# Crossing angle for the echo decay run

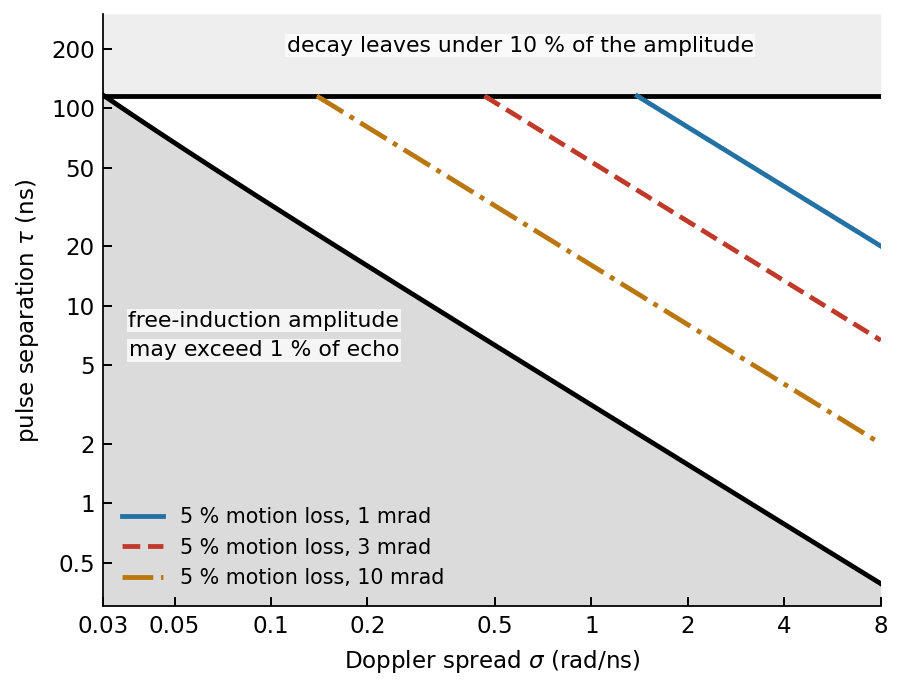

Model two-pulse echo from a Doppler-broadened gas: $T_2 = 100$ ns, pulse areas $\pi/3$ and $2\pi/3$, beams crossed at a small angle $\alpha$ (legend).

The coloured lines run parallel to the sloping black edge. So a broader line shifts the usable delays down without narrowing their range on the log scale?

Possible reason: both limits fix a product. Free induction dies with $\sigma\tau$. Motion between the pulses and the echo scrambles the phase through $\sigma\tau\alpha$. Then $\sigma$ cancels in $\tau_{\max}/\tau_{\min}$, and only $\alpha$ is left.

Test on the 10 mrad line. Right edge: $2/0.4 = 5$. At $\sigma = 1$ rad/ns: $16/3.1 \approx 5$. Holds.

Now our setting. I want $\sigma = 2$ rad/ns and delays right up to the horizontal line, with at most 5 % of the amplitude lost to motion. At that $\sigma$ even blue falls short. Its height there, divided by the height of the horizontal line, gives the largest allowed angle in mrad.

Check along the other axis: blue meets the horizontal line at $\sigma \approx 1.4$ rad/ns, so $\alpha_{\max} \approx 1.4/2 = 0.7$ mrad. Same answer.

Set 0.7 mrad. A smaller angle would cut the motion loss further, but bring the echo closer to the beams.